# How redeposition lengthens ligand removal in plasma-enhanced ALD

A ligand fragment released by the plasma can return to the wafer before it is pumped away, and must then be removed again. This tutorial derives how often that happens per ligand, how much surface time it adds, and how long the plasma step must be to reach a chosen residue.

## 1. Premises and conventions

Each ligand fragment is in one of three states: bound to the surface, in the gas, or pumped out. The premises are:

1. A bound fragment is released to the gas at a constant rate $k$ (first-order removal).
2. A gas fragment returns to the surface at a constant rate $\alpha>0$, whatever the coverage.
3. A gas fragment is pumped out at a constant rate $1/\tau$, and does not come back afterwards. Return and pumping are its two possible fates.
4. A returned fragment binds as the original ligand did, so it is released at the same rate $k$.
5. Fragments behave independently, and all start on the surface at $t=0$. The plasma stays on with constant $k$, $\alpha$ and $\tau$.

The residence time $\tau$ is the mean time to pump-out with return switched off. With return switched on, a single stay in the gas has the shorter mean $1/(\alpha+1/\tau)$.

## 2. Probability of return

A fragment that enters the gas is still there after a time $t$ with probability $e^{-(\alpha+1/\tau)t}$, because two independent exits compete. It returns between $t$ and $t+dt$ with this probability times $\alpha\,dt$. Summing over all times gives the return probability

$$
p=\int_0^\infty \alpha\,e^{-(\alpha+1/\tau)t}\,dt=\frac{\alpha}{\alpha+1/\tau}=\frac{\alpha\tau}{1+\alpha\tau}.
$$

The probability of being pumped out instead is $1-p=1/(1+\alpha\tau)$.

## 3. Number of redepositions

Since the rates are constant, every visit to the gas has the same return probability, whatever came before. Exactly $n$ redepositions require $n$ returns followed by one pump-out:

$$
P(n)=(1-p)\,p^n,\qquad n=0,1,2,\dots
$$

Differentiating the geometric series $\sum_n p^n=1/(1-p)$ and multiplying by $p$ gives $\sum_n n\,p^n=p/(1-p)^2$. The mean number of redepositions is therefore

$$
\langle n\rangle=(1-p)\,\frac{p}{(1-p)^2}=\frac{p}{1-p}=\alpha\tau .
$$

The removal rate $k$ has dropped out. A faster removal reaction shortens each surface stay but leaves the mean number of returns unchanged.

## 4. Total surface time

A fragment with $n$ redepositions has $n+1$ surface stays: the original one and one after each return. Each stay has mean duration $1/k$, and its duration does not influence what happens later in the gas. The total surface time $T_s$ thus has the mean

$$
\boxed{\;\langle T_s\rangle=\frac{\langle n\rangle+1}{k}=\frac{1+\alpha\tau}{k}\;}
$$

The full distribution follows too. The sum of $n+1$ independent exponential stays has the density $k^{n+1}t^n e^{-kt}/n!$. Weighting it with $P(n)$ and summing the exponential series gives

$$
f(t)=(1-p)\,k\,e^{-kt}\sum_{n=0}^{\infty}\frac{(pkt)^n}{n!}=(1-p)k\,e^{-(1-p)kt}.
$$

The total surface time is again exponentially distributed, with the reduced rate $(1-p)k=k/(1+\alpha\tau)$.

## 5. The same result from rate equations

Let $N_s$ and $N_g$ be the expected numbers of fragments on the surface and in the gas. The premises give

$$
\frac{dN_s}{dt}=-kN_s+\alpha N_g,\qquad
\frac{dN_g}{dt}=kN_s-\left(\alpha+\frac1\tau\right)N_g,
$$

with $N_s(0)=N_0$ and $N_g(0)=0$. The coefficient matrix has a negative trace and the positive determinant $k(\alpha+1/\tau)-\alpha k=k/\tau$. Both populations therefore decay to zero.

Adding the equations and integrating from $0$ to $\infty$ gives

$$
-N_0=-\frac1\tau\int_0^\infty N_g\,dt
\quad\Rightarrow\quad
\int_0^\infty N_g\,dt=N_0\tau .
$$

The number of returns per ligand is $\alpha$ times this integral divided by $N_0$, which is $\alpha\tau$. Integrating the second equation alone gives

$$
k\int_0^\infty N_s\,dt=\left(\alpha+\frac1\tau\right)N_0\tau
\quad\Rightarrow\quad
\frac1{N_0}\int_0^\infty N_s\,dt=\frac{1+\alpha\tau}{k}.
$$

The left side is the mean surface time per ligand, in agreement with Section 4. The mean total time until pump-out is the sum of surface and gas times, $(1+\alpha\tau)/k+\tau$.

## 6. From surface time to plasma time

The plasma clock also runs while a fragment is in the gas. The residue at a given clock time therefore needs the solution of the rate equations. Inserting $N_s,N_g\propto e^{-\lambda t}$ gives

$$
q(\lambda)=\lambda^2-\Lambda\lambda+\frac{k}{\tau}=0,\qquad \Lambda=k+\alpha+\frac1\tau,
$$

$$
\lambda_\pm=\frac{\Lambda\pm\sqrt{\Lambda^2-4k/\tau}}{2}.
$$

The expression under the root equals $(k-1/\tau)^2+2\alpha(k+1/\tau)+\alpha^2>0$, so the two decay rates are real and distinct. Both are positive, because their sum $\Lambda$ and product $k/\tau$ are positive.

The initial conditions require $N_s(0)=N_0$ and $dN_s/dt=-kN_0$ at $t=0$. These fix the two amplitudes:

$$
\frac{N_s(t)}{N_0}=\frac{(\lambda_+-k)\,e^{-\lambda_-t}+(k-\lambda_-)\,e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
$$

The slow rate $\lambda_-$ governs the late decay, and it can be bounded. At $\lambda_0=k/(1+\alpha\tau)$ one has $(\alpha+1/\tau)\lambda_0=k/\tau$, so $q(\lambda_0)=\lambda_0(\lambda_0-k)<0$. Hence $\lambda_0$ lies between the roots, and $1/\lambda_->(1+\alpha\tau)/k$. Furthermore,

$$
\frac1{\lambda_-}+\frac1{\lambda_+}=\frac{\Lambda}{k/\tau}=\frac{1+\alpha\tau}{k}+\tau .
$$

Since $1/\lambda_+>0$, the late decay time obeys

$$
\frac{1+\alpha\tau}{k}<\frac1{\lambda_-}<\frac{1+\alpha\tau}{k}+\tau .
$$

## 7. Return rate from chamber quantities

Take a gas of uniform fragment density $N_g/V$ in a chamber of volume $V$, with a Maxwell velocity distribution at temperature $T$. For fragment mass $m$, the flux onto a surface per unit density is

$$
\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\,e^{-mv_z^2/(2k_BT)}\,dv_z=\sqrt{\frac{k_BT}{2\pi m}}=\frac{\bar v}{4},
\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.
$$

Let a wafer of area $A$ capture a fraction $s$ of the arriving fragments, while the walls capture none. The return rate per gas fragment is then

$$
\alpha=\frac{s\,\bar v\,A}{4V}.
$$

If the pump removes a volume flow $S_p$ of this uniform gas, the loss rate is $1/\tau=S_p/V$. The volume cancels in the product:

$$
\alpha\tau=\frac{s\,\bar v\,A}{4S_p}.
$$

At fixed $s$, $T$ and $A$, doubling the pumping flow halves the mean number of redepositions.

## 8. Numerical illustration: cyclopentadienyl fragments in Co growth

Consider the NH₃ plasma step of a cobalt process in which cyclopentadienyl ligands leave the surface. The model treats each fragment as intact C₅H₅, with mass 65.1 amu. The conditions are a planar wafer of diameter 300 mm, a chamber volume of 0.01 m³, a gas temperature of 500 K and a residence time of 0.2 s. The removal rate $k=$ 2 s⁻¹ and the capture probability $s=$ 0.01 are assumed, so the results below belong to this model.

**Return rate.** The mean speed is $\bar v=$ 403 m/s, which gives $\alpha=$ 7.13 s⁻¹.

**Redepositions.** Each ligand redeposits $\alpha\tau=$ 1.43 times on average. The return probability per gas visit is $p=$ 0.588.

**Surface time.** The mean total surface time rises from $1/k=$ 0.500 s without return to $(1+\alpha\tau)/k=$ 1.21 s.

**Plasma time.** Let the target be a fraction 0.01 of the original ligands left on the surface at the end of the step. Without return, $N_s/N_0=e^{-kt}$ and the step takes 2.30 s. With return, solving the two-exponential expression of Section 6 for the same fraction gives 6.02 s. Multiplying the no-return duration by $1+\alpha\tau$ would give 5.58 s, which is too short for this target.

The required plasma time rises with the residence time, and the scaled estimate falls further below the full result as $\tau$ grows. The plot shows both times for a surface residue of 0.01, with $k=$ 2 s⁻¹ and $\alpha=$ 7.13 s⁻¹ held fixed, and the horizontal line marks the duration without return.

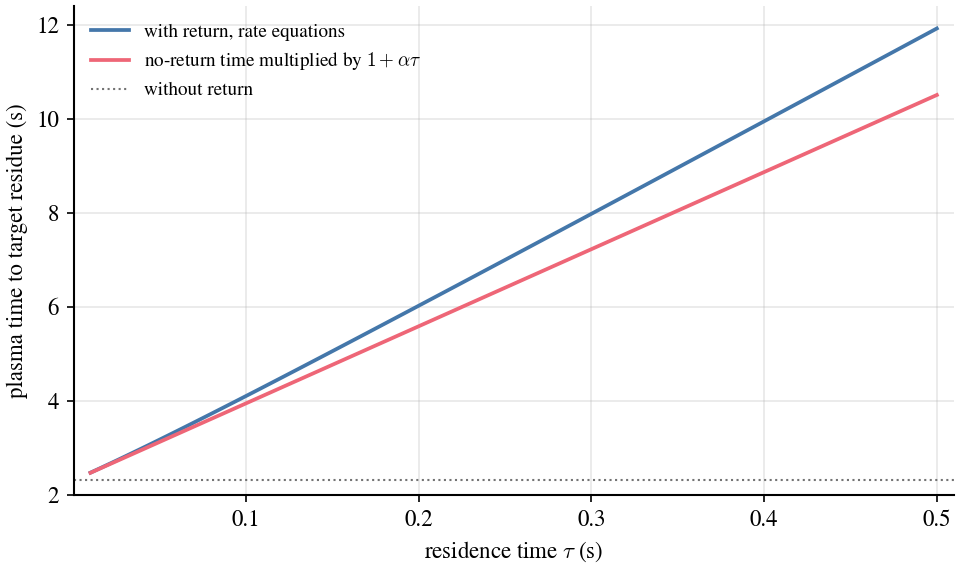

